\section*{Appendix: An additive fluorine-donor scale for cleaning gases}

\subsection*{Problem}

A silicon deposit of mass $m_{\mathrm{dep}}=5$~g is removed from a chamber wall as SiF$_4$, once with NF$_3$ and once with F$_2$. Reactants enter and products leave at $T=298.15$~K and $p=100$~kPa, which is also taken as the standard pressure. Gases are ideal, solids are pure phases, and no work other than pressure--volume work is exchanged. The mass of a silicon atom is 28.09~amu.

Let $H_f(X)$ be the standard molar enthalpy of formation of species $X$ at $T$. By convention it is zero for the reference forms Si(s), F$_2$, N$_2$ and O$_2$, and a negative reaction enthalpy means that heat is released. The following enthalpies are assumed round values that define a model system, and all numerical results below belong to that model.

\begin{center}
\begin{tabular}{lr}
\hline
Species & Assumed $H_f$ (kJ\,mol$^{-1}$) \\
\hline
NF$_3$(g) & $-130$ \\
NF$_2$(g) & $40$ \\
NO(g) & $90$ \\
SiF$_4$(g) & $-1600$ \\
SiO$_2$(s) & $-900$ \\
Si$_3$N$_4$(s) & $-800$ \\
\hline
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Show that the reaction enthalpy per fluorine atom transferred is the sum of a donor term and a deposit term. State when the difference between two gases is independent of the deposit.
\item[(b)] Evaluate this enthalpy for NF$_3$ and F$_2$ on silicon, with the nitrogen leaving as N$_2$.
\item[(c)] Find the gas consumed and the heat released in removing the deposit.
\item[(d)] Repeat (b) for SiO$_2$ and Si$_3$N$_4$, whose oxygen and nitrogen leave as O$_2$ and N$_2$.
\item[(e)] Find the difference between the gases if an assumed fraction $x=0.25$ of the consumed NF$_3$ leaves as NF$_2$. Find it also if, on SiO$_2$, all the nitrogen leaves as NO.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The additive formula.}
Let a donor molecule $D$ give up $m$ fluorine atoms and leave a residue $R$. Let one formula unit of the deposit $S$ take up $n$ fluorine atoms and turn into products $P$. Thus $R$ contains the atoms of $D$ less $m$ fluorine atoms, and $P$ contains the atoms of $S$ plus $n$ fluorine atoms. Both $R$ and $P$ may be sums of species with fractional coefficients; $H_f(R)$ and $H_f(P)$ then denote the corresponding sums of formation enthalpies.

The transfer of one mole of fluorine atoms can be written as two balanced steps,
\begin{equation}
\frac{1}{m}D\rightarrow\frac{1}{m}R+\frac{1}{2}\mathrm{F_2},
\qquad
\frac{1}{n}S+\frac{1}{2}\mathrm{F_2}\rightarrow\frac{1}{n}P .
\label{eq:steps}
\end{equation}
The enthalpy of an ideal gas does not depend on its partial pressure, and ideal gases mix without a change of enthalpy, so the standard values apply to the species in the gas mixture. Since $H_f(\mathrm{F_2})=0$, the enthalpies of the two steps are
\begin{equation}
d=\frac{H_f(R)-H_f(D)}{m},
\qquad
a=\frac{H_f(P)-H_f(S)}{n}.
\label{eq:terms}
\end{equation}
When the steps are added, the intermediate F$_2$ cancels and the cleaning reaction remains:
\begin{equation}
\frac{1}{m}D+\frac{1}{n}S\rightarrow\frac{1}{m}R+\frac{1}{n}P .
\label{eq:net}
\end{equation}
By Hess's law its enthalpy, per mole of fluorine atoms transferred, is
\begin{equation}
\Delta h=d+a=\frac{H_f(R)-H_f(D)}{m}+\frac{H_f(P)-H_f(S)}{n}.
\label{eq:sum}
\end{equation}
Enthalpy is a state function, so the reaction need not proceed through the steps of Eq.~\eqref{eq:steps}. Choosing a free F atom as the intermediate in place of $\frac{1}{2}\mathrm{F_2}$ would add $H_f(\mathrm{F})$ to $d$ and subtract it from $a$, leaving $\Delta h$ unchanged.

Now let two donors act on one deposit and convert it to the same products. The term $a$ is common to both reactions and cancels:
\begin{equation}
\Delta h_1-\Delta h_2=d_1-d_2 .
\label{eq:diff}
\end{equation}
If each donor also leaves the same residue on every deposit, $d_1$ and $d_2$ are constants, and the difference is the same for every deposit. The values of $d$ then form a scale on which the donor with the lower value gives the lower reaction enthalpy per fluorine atom.

\paragraph{(b) NF$_3$ and F$_2$ on silicon.}
For F$_2$, $m=2$ and there is no residue, so $d_{\mathrm{F_2}}=0$; this is the zero of the scale. For NF$_3$, $m=3$ and $R=\frac{1}{2}\mathrm{N_2}$, so
\begin{equation}
d_{\mathrm{NF_3}}=\frac{0-(-130\ \mathrm{kJ\,mol^{-1}})}{3}
=43.3\ \mathrm{kJ\,mol^{-1}}.
\label{eq:dNF3}
\end{equation}
For silicon, $n=4$ and $P=\mathrm{SiF_4}$, so
\begin{equation}
a_{\mathrm{Si}}=\frac{(-1600\ \mathrm{kJ\,mol^{-1}})-0}{4}
=-400.0\ \mathrm{kJ\,mol^{-1}}.
\end{equation}
Equation~\eqref{eq:sum} gives
\begin{equation}
\Delta h_{\mathrm{F_2}}=-400.0\ \mathrm{kJ\,mol^{-1}},
\qquad
\Delta h_{\mathrm{NF_3}}=-356.7\ \mathrm{kJ\,mol^{-1}}.
\label{eq:silicon}
\end{equation}
Both reactions of the model are exothermic, and the one with F$_2$ is the more so. As a check, the balanced reaction
\begin{equation}
4\,\mathrm{NF_3}+3\,\mathrm{Si}\rightarrow3\,\mathrm{SiF_4}+2\,\mathrm{N_2}
\end{equation}
has the enthalpy $3H_f(\mathrm{SiF_4})-4H_f(\mathrm{NF_3})=-4280$~kJ\,mol$^{-1}$. It transfers 12 fluorine atoms, and division by 12 returns the NF$_3$ value of Eq.~\eqref{eq:silicon}.

\paragraph{(c) Gas consumed and heat released.}
The molar mass $M$ of silicon is its atomic mass times the Avogadro constant. The amount of deposit is
\begin{equation}
\nu_{\mathrm{Si}}=\frac{m_{\mathrm{dep}}}{M}
=\frac{5\ \mathrm{g}}{28.09\ \mathrm{g\,mol^{-1}}}
=0.1780\ \mathrm{mol},
\end{equation}
and it takes up $\nu_{\mathrm{F}}=4\nu_{\mathrm{Si}}=0.7120$~mol of fluorine atoms. The donor consumed is $\nu_{\mathrm{F}}/m$, which is 0.237~mol of NF$_3$ or 0.356~mol of F$_2$.

At constant pressure the heat released is $Q=-\nu_{\mathrm{F}}\Delta h$. Feed gas that passes through unreacted enters and leaves at the same temperature and contributes nothing. Hence
\begin{align}
Q_{\mathrm{F_2}}&=-(0.7120\ \mathrm{mol})(-400.0\ \mathrm{kJ\,mol^{-1}})=284.8\ \mathrm{kJ},\\
Q_{\mathrm{NF_3}}&=-(0.7120\ \mathrm{mol})(-356.7\ \mathrm{kJ\,mol^{-1}})=253.9\ \mathrm{kJ}.
\end{align}
The difference is $\nu_{\mathrm{F}}d_{\mathrm{NF_3}}=30.9$~kJ, the enthalpy needed to decompose the consumed NF$_3$ into its elements. Relative to $Q_{\mathrm{F_2}}$ it is $d_{\mathrm{NF_3}}/|a_{\mathrm{Si}}|=10.8$\,\%.

\paragraph{(d) Oxide and nitride.}
For SiO$_2$ the products are $\mathrm{SiF_4}+\mathrm{O_2}$ with $n=4$. For Si$_3$N$_4$ they are $3\,\mathrm{SiF_4}+2\,\mathrm{N_2}$ with $n=12$. Equation~\eqref{eq:terms} gives
\begin{equation}
a_{\mathrm{SiO_2}}=\frac{H_f(\mathrm{SiF_4})-H_f(\mathrm{SiO_2})}{4},
\qquad
a_{\mathrm{Si_3N_4}}=\frac{3H_f(\mathrm{SiF_4})-H_f(\mathrm{Si_3N_4})}{12}.
\end{equation}
The donor terms are those of part (b). The results, in kJ per mole of fluorine atoms, are:

\begin{center}
\begin{tabular}{lrrrr}
\hline
Deposit & $n$ & $\Delta h_{\mathrm{F_2}}=a$ & $\Delta h_{\mathrm{NF_3}}$ & $\Delta h_{\mathrm{NF_3}}-\Delta h_{\mathrm{F_2}}$ \\
\hline
Si & 4 & $-400.0$ & $-356.7$ & $43.3$ \\
SiO$_2$ & 4 & $-175.0$ & $-131.7$ & $43.3$ \\
Si$_3$N$_4$ & 12 & $-333.3$ & $-290.0$ & $43.3$ \\
\hline
\end{tabular}
\end{center}

The last column is constant, as Eq.~\eqref{eq:diff} requires. Per mole of deposit the difference is $n\,d_{\mathrm{NF_3}}$, which is 173.3~kJ\,mol$^{-1}$ for Si and SiO$_2$ and 520.0~kJ\,mol$^{-1}$ for Si$_3$N$_4$.

\paragraph{(e) Other residues and products.}
An NF$_3$ molecule that leaves as NF$_2$ gives one fluorine atom, whereas one that ends as $\frac{1}{2}\mathrm{N_2}$ gives three. For a fraction $x$ of the first kind, the mean residue is $R=x\,\mathrm{NF_2}+\frac{1}{2}(1-x)\,\mathrm{N_2}$ and $m=x+3(1-x)=3-2x$. Therefore
\begin{equation}
d(x)=\frac{x\,H_f(\mathrm{NF_2})-H_f(\mathrm{NF_3})}{3-2x}.
\label{eq:mixed}
\end{equation}
At $x=0.25$ the difference from F$_2$ is $d=56.0$~kJ\,mol$^{-1}$, larger than in Eq.~\eqref{eq:dNF3}. On silicon $\Delta h$ becomes $-344.0$~kJ\,mol$^{-1}$, and the NF$_3$ consumed rises to $\nu_{\mathrm{F}}/(3-2x)=0.285$~mol. A position on the scale thus belongs to a donor together with its residue. The difference remains independent of the deposit if $x$ is the same on each.

If the nitrogen leaves as NO, the reaction with the oxide is
\begin{equation}
4\,\mathrm{NF_3}+3\,\mathrm{SiO_2}\rightarrow3\,\mathrm{SiF_4}+4\,\mathrm{NO}+\mathrm{O_2}.
\end{equation}
This is the reaction of part (d), written for 12 fluorine atoms, followed by $2\,\mathrm{N_2}+2\,\mathrm{O_2}\rightarrow4\,\mathrm{NO}$. The added step contributes $4H_f(\mathrm{NO})/12$ per mole of fluorine atoms, while the reaction with F$_2$ is unchanged, so
\begin{equation}
\Delta h_{\mathrm{NF_3}}-\Delta h_{\mathrm{F_2}}
=d_{\mathrm{NF_3}}+\frac{H_f(\mathrm{NO})}{3}
=73.3\ \mathrm{kJ\,mol^{-1}}.
\end{equation}
Silicon supplies no oxygen, and its difference stays at 43.3~kJ\,mol$^{-1}$ with N$_2$ as the residue. A species that joins atoms of the donor's residue to atoms of the deposit can therefore make the difference depend on the deposit. The deposit-independent difference of Eq.~\eqref{eq:diff} holds for ideal gases and pure solids at a common temperature, when each donor leaves a fixed residue and each deposit yields the same products with both donors.

The two curves of $\Delta h_{\mathrm{NF_3}}-\Delta h_{\mathrm{F_2}}$, drawn against $x$ for the assumed formation enthalpies, rise and meet at 170.0~kJ\,mol$^{-1}$ at $x=1$, where NF$_2$ is the only residue. The lower curve is Eq.~\eqref{eq:mixed}, which starts at 43.3~kJ\,mol$^{-1}$ and holds for all three deposits when the rest of the nitrogen leaves as N$_2$. The upper curve, for SiO$_2$ with the rest leaving as NO, lies higher by $(1-x)H_f(\mathrm{NO})/(3-2x)$ and starts at 73.3~kJ\,mol$^{-1}$.

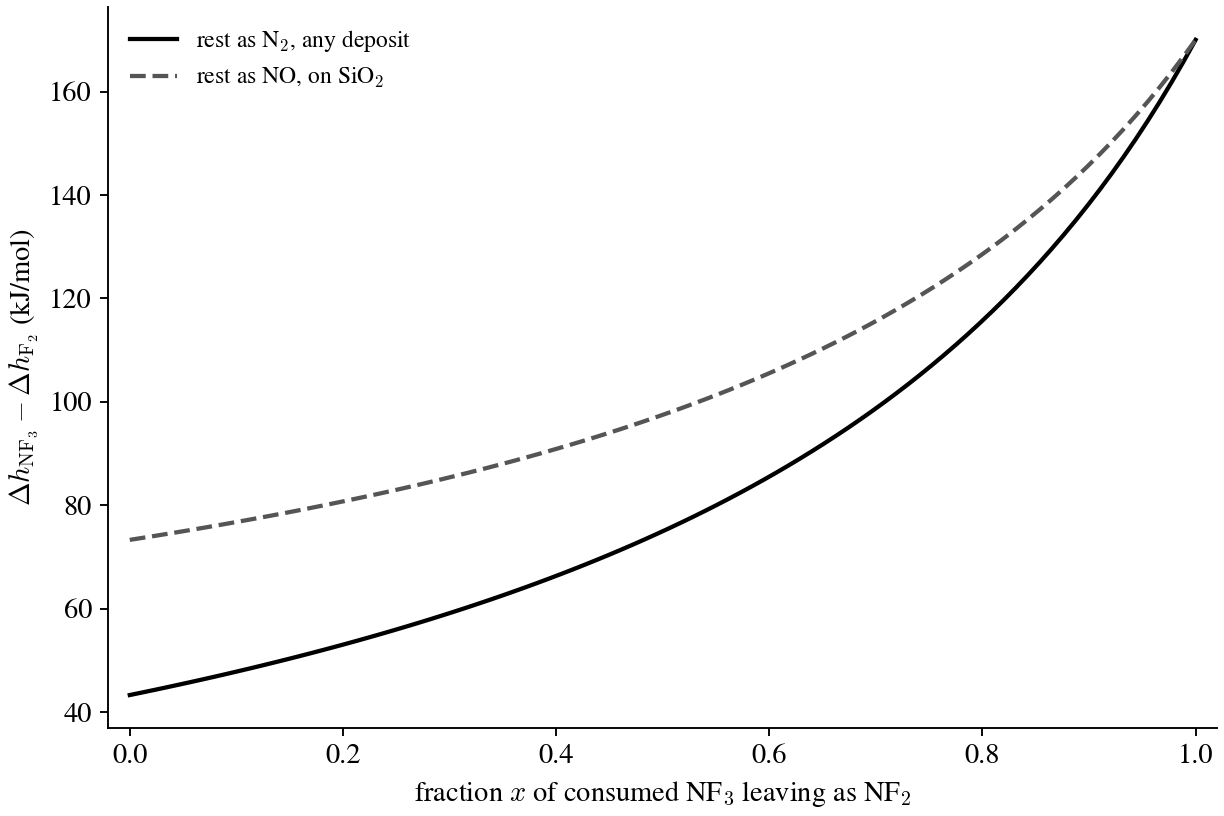

